# One block of gain between two mirrors: the Rigrod output in five equations

In a fibre laser with strong gain and a weakly reflecting end, each of the two waves has very different intensities at the two ends. The laser's output can nevertheless be found from a model that describes the stored gain by a single number. This guide builds that small model, solves it, puts in numbers, and then compares it with the continuous medium. At each **Predict**, stop and write down an answer before reading on.

## 1. The model

A ytterbium-doped fibre occupies $0<z<L$. At $z=0$ there is a grating, treated as a point mirror of power reflectivity $R_1=$ 0.99. At $z=L$ there is a cleaved end with $R_2=$ 0.04. Both mirrors are lossless, so $T_1=1-R_1$ and $T_2=1-R_2$.

The premises are:

- The light has one frequency $\nu$ and consists of a forward wave $I_+$ and a backward wave $I_-$. Both are positive intensities, uniform over the mode area $A$.
- Interference between the waves is left out, so their intensities add.
- The ions are identical. The lower laser level is taken as empty, so the laser light is not absorbed.
- The fibre has no distributed loss.
- The pump lifts a fixed number $p$ of ions per unit area and time to the upper level, whose lifetime is $\tau$.

Let $N(z)$ be the density of excited ions and $\sigma$ the cross-section for stimulated emission. Each wave grows along its own direction at the relative rate $\sigma N$. After one pass, either wave has therefore been multiplied by

$$G=e^{\gamma},\qquad \gamma=\sigma n,\qquad n=\int_0^L N\,dz .$$

The way the ions are spread along the fibre has dropped out. The block is described by one stored number, $\gamma$.

Name the four intensities at the ends:

$$a=I_+(0),\quad b=I_+(L),\quad c=I_-(L),\quad d=I_-(0).$$

Together with $\gamma$ there are five unknowns. Four equations follow from the gain and the mirrors:

$$b=Ga,\qquad c=R_2b,\qquad d=Gc,\qquad a=R_1d .$$

## 2. What the mirrors fix

**Predict.** The laser is running steadily. If the pump is raised, does $G$ rise?

Follow the light around once: $a=R_1d=R_1Gc=R_1R_2Gb=R_1R_2G^2a$. For $a\neq0$ this requires

$$G=\frac1r,\qquad r=\sqrt{R_1R_2},\qquad \gamma=\gamma_{\rm th}=-\ln r .$$

The pump does not appear, so $G$ stays put. Here $r=$ 0.199, $G=$ 5.03 and $\gamma_{\rm th}=$ 1.61.

**Predict.** What happens to the product $I_+I_-$ between the two ends of the block?

Since $b=Ga$ and $c=d/G$, the product is the same at both ends: $bc=ad$. The argument applies equally to any section of the fibre, so $I_+I_-$ is constant along it.

All end intensities can now be written in terms of $b$:

$$a=rb,\qquad c=R_2b,\qquad d=\frac{R_2}{r}\,b=\sqrt{\frac{R_2}{R_1}}\;b .$$

The scale $b$ is still unknown. It must come from the pump.

## 3. The fifth equation

**Predict.** Each stimulated emission removes one excited ion. How can you count these events without knowing the intensity inside the block?

Count the photons that have been added. Each event adds one photon to one of the waves, and no photons are lost inside. The events per unit area and time therefore number $\Delta I/(h\nu)$, where

$$\Delta I=(b-a)+(d-c).$$

In the steady state, pumping balances decay and stimulated emission:

$$0=p-\frac n\tau-\frac{\Delta I}{h\nu}.$$

Multiply by $\sigma\tau$ and define the unsaturated gain exponent $\gamma_0=\sigma\tau p$ and the saturation intensity $I_s=h\nu/(\sigma\tau)$. Then

$$\gamma=\gamma_0-\frac{\Delta I}{I_s}.$$

This is the fifth equation. For a uniformly pumped fibre, $\gamma_0=g_0L$, with $g_0$ the small-signal gain coefficient.

## 4. Solve it

**Predict.** Insert the end intensities into $\Delta I$. Does the bracket factorise?

$$\Delta I=b\left(1-r+\sqrt{\frac{R_2}{R_1}}-R_2\right).$$

Because $r\sqrt{R_2/R_1}=R_2$, it does:

$$\Delta I=b\left(1+\sqrt{\frac{R_2}{R_1}}\right)(1-r).$$

Set $\Delta I=I_s(\gamma_0-\gamma_{\rm th})$ and use $I_{\rm out}=T_2b$ for the light leaving through mirror 2:

$$\boxed{\frac{I_{\rm out}}{I_s}=\frac{T_2\left[g_0L+\ln\sqrt{R_1R_2}\right]}{\left(1+\sqrt{R_2/R_1}\right)\left(1-\sqrt{R_1R_2}\right)}}$$

This is the Rigrod formula. It describes a running laser when $g_0L>\gamma_{\rm th}$, since $b$ must be positive. Under the same condition, weak light in the pumped but dark fibre grows on each round trip, because $R_1R_2e^{2\gamma_0}>1$.

## 5. Put in numbers

For the model fibre take these assumed values: $g_0=$ 2.5 m⁻¹, $L=$ 2 m, $I_s=$ 10⁹ W/m² and $A=$ 5 × 10⁻¹¹ m². Then $g_0L=$ 5.00, which lies above $\gamma_{\rm th}$.

**Predict.** At which end is the sum $I_++I_-$ larger?

In units of $I_s$, the solution gives:

| Position | $I_+/I_s$ | $I_-/I_s$ | Sum | Product |
|---|---|---|---|---|
| Grating, $z=0$ | 0.700 | 0.707 | 1.41 | 0.495 |
| Cleaved end, $z=L$ | 3.52 | 0.141 | 3.66 | 0.495 |

The sum is larger at the cleaved end, while the product is the same at both.

The output is $I_{\rm out}/I_s=$ 3.38, or a power $I_{\rm out}A=$ 0.169 W in this model.

**Check the energy.** The light leaving through the grating is $T_1d=$ 0.00707 $I_s$. Both outputs together give 3.39 $I_s$, which equals $(g_0L-\gamma_{\rm th})I_s$. This follows from the mirror equations:

$$\Delta I=(b-c)+(d-a)=T_2b+T_1d.$$

The cleaved end carries a fraction 0.998 of the total.

## 6. A tempting wrong turn

**Predict.** Suppose you saturate the whole fibre with the intensity found at the cleaved end, writing $\gamma=g_0L/[1+(b+c)/I_s]$. Will the calculated output be too high or too low?

With $\gamma=\gamma_{\rm th}$ and $c=R_2b$, this shortcut gives

$$\frac{b}{I_s}=\frac{g_0L/\gamma_{\rm th}-1}{1+R_2},$$

which is 2.02, instead of 3.52. The result is too low.

The reason lies in the constant product. With $C=I_+I_-$, the sum is $I_++C/I_+$, a convex function of $I_+$. Its maximum over the fibre therefore lies at an end, and the table identifies the cleaved end. The shortcut applies the strongest saturation everywhere. To keep the gain at threshold, it must then lower the intensity.

## 7. Cut the block in two

**Predict.** Divide the fibre into two equal blocks, each with its own stored gain and half the pump. Does the output change?

Let $x$ and $y$ be the forward and backward intensities at the cut, which reflects nothing. The two balances are

$$\gamma_1=\frac{\gamma_0}{2}-\frac{x-a+d-y}{I_s},\qquad
\gamma_2=\frac{\gamma_0}{2}-\frac{b-x+y-c}{I_s}.$$

Add them. The inner intensities cancel, and the equation for one block returns with $\gamma=\gamma_1+\gamma_2$. The mirrors also see the same total gain, so the output is unchanged.

The two blocks themselves are not alike. Solving the first balance with $y=C/x$ gives $x=$ 1.81 $I_s$, $\gamma_1=$ 0.952 and $\gamma_2=$ 0.663. The half next to the grating keeps more gain. One block hides this difference and still gives the same output.

## 8. Compare with the continuous medium

Now cut the fibre into slices of length $\Delta z$. In a thin slice, the added intensity tends to $g(I_++I_-)\Delta z$, where $g=\sigma N$. The balance $g\,\Delta z=g_0\,\Delta z-\Delta I/I_s$ then becomes

$$g(z)=\frac{g_0}{1+(I_++I_-)/I_s},\qquad \frac{dI_\pm}{dz}=\pm g\,I_\pm .$$

This is the continuous form of the model in section 1. The derivative of the product is $gI_+I_--gI_+I_-=0$, so $I_-=C/I_+$.

**Predict.** Which terms appear when you separate $I_+$ from $z$?

$$\left(\frac1{I_+}+\frac1{I_s}+\frac{C}{I_sI_+^2}\right)dI_+=g_0\,dz .$$

Integrate from $a$ to $b$:

$$\ln\frac ba+\frac{b-a}{I_s}+\frac C{I_s}\left(\frac1a-\frac1b\right)=g_0L .$$

Here $C/a=d$ and $C/b=c$. The last two terms on the left are therefore $\Delta I/I_s$, and the logarithm is $\gamma$. The integrated equation is the fifth equation of the one-block model, so the two descriptions give the same output.

How do the two waves change between the ends of the fibre? The plot shows $I_+$, $I_-$ and their sum from the continuous medium, in units of $I_s$, for $R_1=$ 0.99, $R_2=$ 0.04 and a uniform $g_0=$ 2.5 m⁻¹. The forward wave rises towards the cleaved end while the backward wave falls, and the sum is largest at the cleaved end.

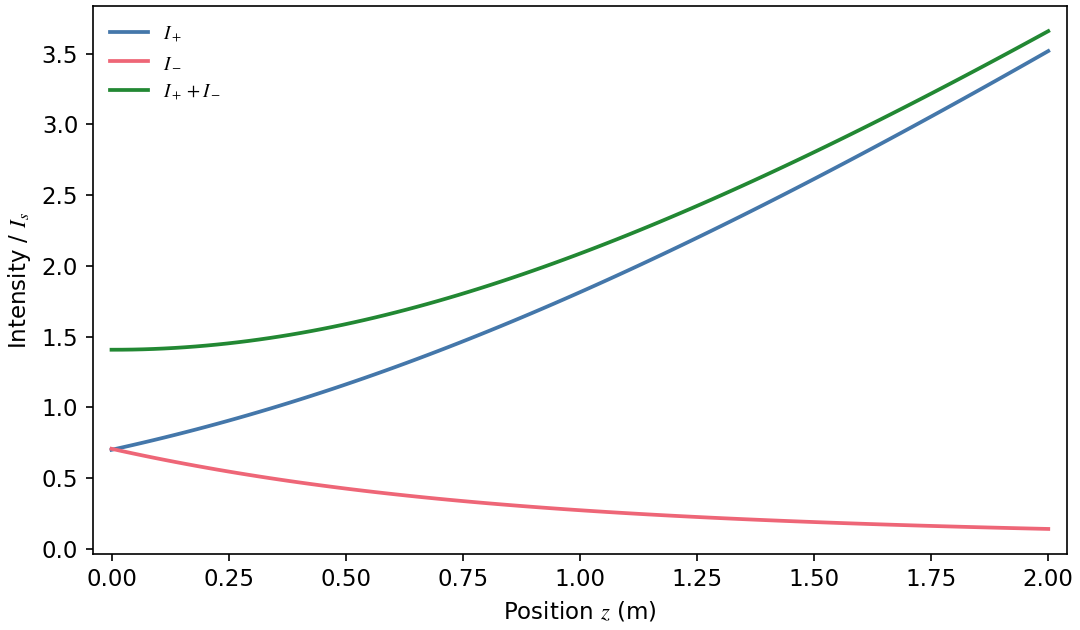

For the model fibre, numerical integration of the left side between the tabulated values of $a$ and $b$ gives 5.00, matching $g_0L$. The local gain is 1.04 m⁻¹ at the grating and 0.536 m⁻¹ at the cleaved end. Its average over the length is $\gamma_{\rm th}/L=$ 0.807 m⁻¹.

The comparison also extends the formula. If the pump varies along the fibre, $g_0$ becomes $g_0(z)$, and the right side becomes $\int_0^Lg_0(z)\,dz$. Replacing $g_0L$ by this integral leaves the rest of the result unchanged.

## 9. Try it yourself

**Problem 1.** Replace the grating by a lossless mirror with $R_1=$ 0.5, keeping everything else. Predict the direction of change in $\gamma_{\rm th}$ and in the output at the cleaved end, then calculate both.

*Answer.* The threshold exponent rises to 1.96. The output at the cleaved end falls to 2.65 $I_s$, and 0.391 $I_s$ leaves through mirror 1. Their sum is 3.04 $I_s$, again equal to $(g_0L-\gamma_{\rm th})I_s$.

**Problem 2.** With the original mirrors, what value of $g_0L$ doubles the output? Is it twice the original value?

*Answer.* The output is proportional to the excess $g_0L-\gamma_{\rm th}$. Doubling that excess requires $2g_0L-\gamma_{\rm th}=$ 8.39, which is less than twice the original value because $\gamma_{\rm th}>0$.